# Polarity gap from anode band alignment

The charge to breakdown of a thin dielectric can be recorded for both signs of the gate voltage. The question here is how far apart the two curves lie when both are drawn against $|V_g|$. The answer depends on the energy that controls defect generation. If it is the electron's energy above the anode conduction edge, the curves are displaced by about $E_g/q$. If it is the energy above the anode Fermi level, they coincide.

## Stack and conventions

The model stack is an n⁺ Ge gate, a dielectric and a p-type Ge channel. Source, drain and body are tied together, and $V_g$ is the gate voltage against this common terminal. The symbol $q$ is the positive elementary charge, and energies are electron energies, counted upward.

- **Positive $V_g$:** electrons leave the inverted channel and arrive in the gate. The anode is the n⁺ gate, marked by the index $n$.
- **Negative $V_g$:** electrons leave the gate and arrive in the accumulated channel. The anode is p-type Ge, marked by the index $p$.

For either anode $a$, define the edge distance at its interface with the dielectric,

$$\zeta_a = (E_c - E_F)_a .$$

It is positive when the conduction edge lies above the Fermi level. In the accumulated channel, $E_F$ is the Fermi level of the holes, which is set by the body contact.

## Premises

1. Each electrode has a flat Fermi level up to its interface, for the carriers that are in equilibrium with its contact. In the inverted channel these are the electrons supplied by source and drain.
2. Electrons leave the cathode at its Fermi level and cross the dielectric without energy loss. They carry all of the measured charge.
3. They enter the anode conduction band, so $q|V_g| > \zeta_a$.
4. Each arriving electron creates on average $P(w)$ defects, where $w$ is one controlling energy. $P$ is a strictly increasing function, and the same function holds for both polarities.
5. Defects do not anneal. Breakdown occurs when their number per area reaches $N_{BD}$, which is the same for both polarities.
6. The distances $\zeta_n$ and $\zeta_p$ do not depend on bias in the voltage range considered.

## Step 1: energy of arrival

The applied voltage separates the two Fermi levels by $q|V_g|$, with the cathode level on top:

$$E_{F,\text{cathode}} - E_{F,\text{anode}} = q|V_g| .$$

By premise 2 the electron arrives with total energy $E = E_{F,\text{cathode}}$. Its energy above the anode Fermi level is therefore

$$w_F = E - E_{F,\text{anode}} = q|V_g| .$$

The anode conduction edge at the interface lies at $E_{F,\text{anode}} + \zeta_a$. Subtracting it from $E$ gives the energy above that edge,

$$w_C = q|V_g| - \zeta_a . \tag{1}$$

The two energies describe two stages of relaxation. An electron that falls to the conduction edge releases $w_C$. If it then passes from the edge to the Fermi level, it releases a further $\zeta_a$. The sum is $w_C + \zeta_a = q|V_g|$. In the p-type anode the second stage is recombination with a hole at the Fermi level.

## Step 2: the two anodes

Depletion of the n⁺ gate is taken to be weak, so that the Fermi level lies close to the conduction edge at the interface as well. Then $|\zeta_n|$ is small compared with $E_g$, and $w_C \approx qV_g$.

In the accumulated channel the Fermi level lies near the valence edge $E_v$. Let $d = (E_v - E_F)_p$ be its depth below that edge at the interface. Then

$$\zeta_p = (E_c - E_v) + (E_v - E_F) = E_g + d , \tag{2}$$

and for $|d|$ small compared with $E_g$ the electron energy is $w_C \approx q|V_g| - E_g$.

The difference between the two edge distances defines a voltage,

$$\Delta = \frac{\zeta_p - \zeta_n}{q} = \frac{E_g + d - \zeta_n}{q} . \tag{3}$$

Its departure from $E_g/q$ is $(d - \zeta_n)/q$. This is the meaning of "about $E_g/q$": the two small distances $d$ and $\zeta_n$ enter with opposite signs.

## Step 3: a check through the dielectric

Equation (1) contains neither the barrier heights nor the voltage across the dielectric. A walk along the band diagram shows how they drop out.

Let $B$ be the height of the dielectric conduction edge above the Ge conduction edge, taken to be equal at the two interfaces. Let $V_d$ be the magnitude of the voltage drop across the dielectric, and let $\zeta_c$ be the distance $E_c - E_F$ at the cathode interface. Start at the cathode Fermi level and proceed as follows:

1. Go up by $\zeta_c$ to the cathode conduction edge.
2. Go up by $B$ to the dielectric conduction edge.
3. Go down by $qV_d$ while crossing to the anode side.
4. Go down by $B$ to the anode conduction edge.

The anode edge thus lies at $E_{F,\text{cathode}} + \zeta_c - qV_d$. The electron arrives at $E_{F,\text{cathode}}$, so

$$w_C = qV_d - \zeta_c . \tag{4}$$

The height $B$ has cancelled. Equating (1) and (4) gives

$$qV_d = q|V_g| - \zeta_a + \zeta_c .$$

If $\zeta_c$ is the same in both polarities, equal $|V_g|$ means a smaller dielectric drop for the p-type anode, by the amount $\Delta$. The energy missing in $w_C$ is thus the energy that the electron does not gain in the dielectric.

## Step 4: from defects to charge

Let $J$ be the magnitude of the current density. The number of electrons arriving per area and time is $J/q$, and by premise 4 the defect density $N$ grows as

$$\frac{dN}{dt} = P(w)\,\frac{J(t)}{q} .$$

At constant voltage $w$ is constant, and so is $P(w)$. The current may still vary in time. Integration from a defect-free start gives

$$N(t) = \frac{P(w)}{q}\int_0^t J(t')\,dt' .$$

The integral is the injected charge per area. Setting $N = N_{BD}$ yields

$$Q_{BD} = \frac{qN_{BD}}{P(w)} . \tag{5}$$

Since $P$ increases strictly with $w$, $Q_{BD}$ decreases strictly. Equal values of $Q_{BD}$ therefore imply equal values of the controlling energy. This holds for any function $P$ that meets premise 4.

## Step 5: displacement of the curves

### Controlling energy counted from the conduction edge

Set $w = w_C$. Equal charge to breakdown in the two polarities requires

$$q|V_p| - \zeta_p = qV_n - \zeta_n ,$$

where $V_n$ and $V_p$ are the gate voltages for the two anodes. Solving for the voltage of the p-type anode gives

$$|V_p| = V_n + \Delta . \tag{6}$$

The same statement for whole curves is

$$Q_{BD}^{(p)}(|V_g|) = Q_{BD}^{(n)}(|V_g| - \Delta) .$$

The curve of the accumulated p-type anode is the other curve moved by $\Delta \approx E_g/q$ toward larger $|V_g|$. The shift is rigid because $\zeta_n$ and $\zeta_p$ are constants by premise 6.

### Controlling energy counted from the Fermi level

Set $w = w_F = q|V_g|$. The edge distance no longer appears, and equal charge requires $|V_p| = V_n$. The curves coincide when drawn against $|V_g|$.

### Choice of horizontal axis

The controlling energy is a property of the damage process, while the horizontal axis is a choice made in plotting. They must be kept apart. Suppose that $w_F$ controls the damage but the data are drawn against $w_C$. Since $w_F = w_C + \zeta_a$, equal charge then requires

$$w_C^{(p)} + \zeta_p = w_C^{(n)} + \zeta_n ,$$

so the p-type curve appears at an energy lower by $q\Delta$. The four cases are:

| Controlling energy | Drawn against $\lvert V_g\rvert$ | Drawn against $w_C$ |
|---|---|---|
| $w_C$, from the conduction edge | p-type curve at $+\Delta$ | curves coincide |
| $w_F$, from the Fermi level | curves coincide | p-type curve at $-q\Delta$ |

Within the premises, the axis on which the curves coincide identifies the controlling energy.

## Step 6: horizontal shift and vertical gap

The horizontal shift (6) is independent of the form of $P$. The ratio of the two charges at equal $|V_g|$ is not. Two forms show the difference, both with $w = w_C$.

For an exponential law with reference energy $w_r$, reference probability $P_r$ and energy scale $w_0$,

$$P(w) = P_r \exp\!\left(\frac{w - w_r}{w_0}\right) , \tag{7}$$

equation (5) gives

$$\frac{Q_{BD}^{(p)}}{Q_{BD}^{(n)}} = \exp\!\left(\frac{w_C^{(n)} - w_C^{(p)}}{w_0}\right) = \exp\!\left(\frac{q\Delta}{w_0}\right) . \tag{8}$$

This ratio does not depend on voltage. On a logarithmic charge axis the two curves are parallel straight lines.

For a power law $P \propto w^m$ with $m > 0$, the ratio is

$$\frac{Q_{BD}^{(p)}}{Q_{BD}^{(n)}} = \left(\frac{q|V_g| - \zeta_n}{q|V_g| - \zeta_p}\right)^m .$$

It tends to 1 as $|V_g|$ grows, although the horizontal shift remains $\Delta$. The horizontal distance at equal charge is therefore the quantity to compare with the band gap.

## Numerical illustration: accumulated Ge as anode

The gap of Ge is 0.66 eV at 300 K (compiled value, listed by Wing 2021). The remaining parameters describe a model stack:

- The conduction edge of the n⁺ gate lies an assumed $\zeta_n =$ 0.04 eV above the Fermi level at the interface.
- The Fermi level of the accumulated channel lies an assumed $d =$ 0.10 eV below the valence edge at the interface.
- Defect generation follows (7) with assumed values $w_0 =$ 0.25 eV, $w_r =$ 3 eV and $P_r =$ 10⁻⁶.
- The critical defect density is an assumed $N_{BD} =$ 10¹³ cm⁻².

Equation (2) gives $\zeta_p =$ 0.760 eV, and (3) gives $\Delta =$ 0.720 V. This exceeds $E_g/q$ by less than a tenth.

Take $|V_g| =$ 3 V in both polarities and let $w_C$ control the damage. Equations (1) and (5) then give:

| Anode | $w_C$ (eV) | $Q_{BD}$ (C/cm²) |
|---|---|---|
| n⁺ Ge gate | 2.96 | 1.88 |
| accumulated p-type Ge | 2.24 | 33.5 |

The charges differ by a factor of 17.8, in agreement with (8). To bring the p-type anode down to the charge of the n⁺ anode, $|V_g|$ must be raised to 3.72 V, as (6) requires.

$|V_g|$ is varied in the plot of $Q_{BD}$ for the two anodes, with $w_C$ controlling the damage and with $E_g =$ 0.66 eV, $\zeta_n =$ 0.04 eV, $d =$ 0.10 eV, $w_0 =$ 0.25 eV, $w_r =$ 3 eV, $P_r =$ 10⁻⁶ and $N_{BD} =$ 10¹³ cm⁻² held fixed. On the logarithmic charge axis the curves are parallel straight lines. The horizontal line marks the charge of the n⁺ anode at 3 V, and the p-type curve meets it at a voltage higher by $\Delta =$ 0.720 V.

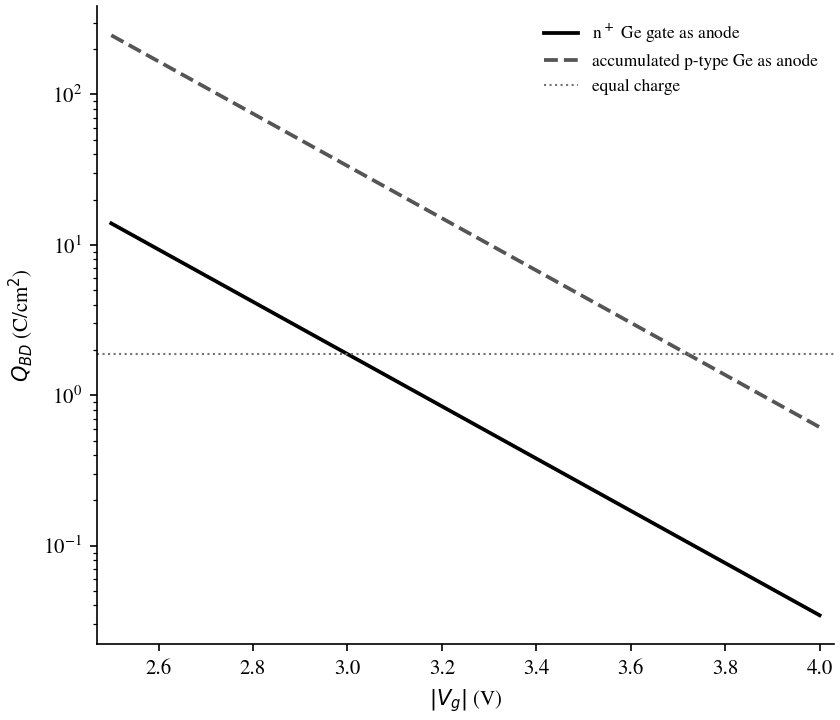

If instead $w_F$ controls the damage, with the same assumed function (7), the controlling energy is 3.00 eV for both anodes. Both polarities then give $Q_{BD} =$ 1.60 C/cm², and the polarity gap in $|V_g|$ is zero.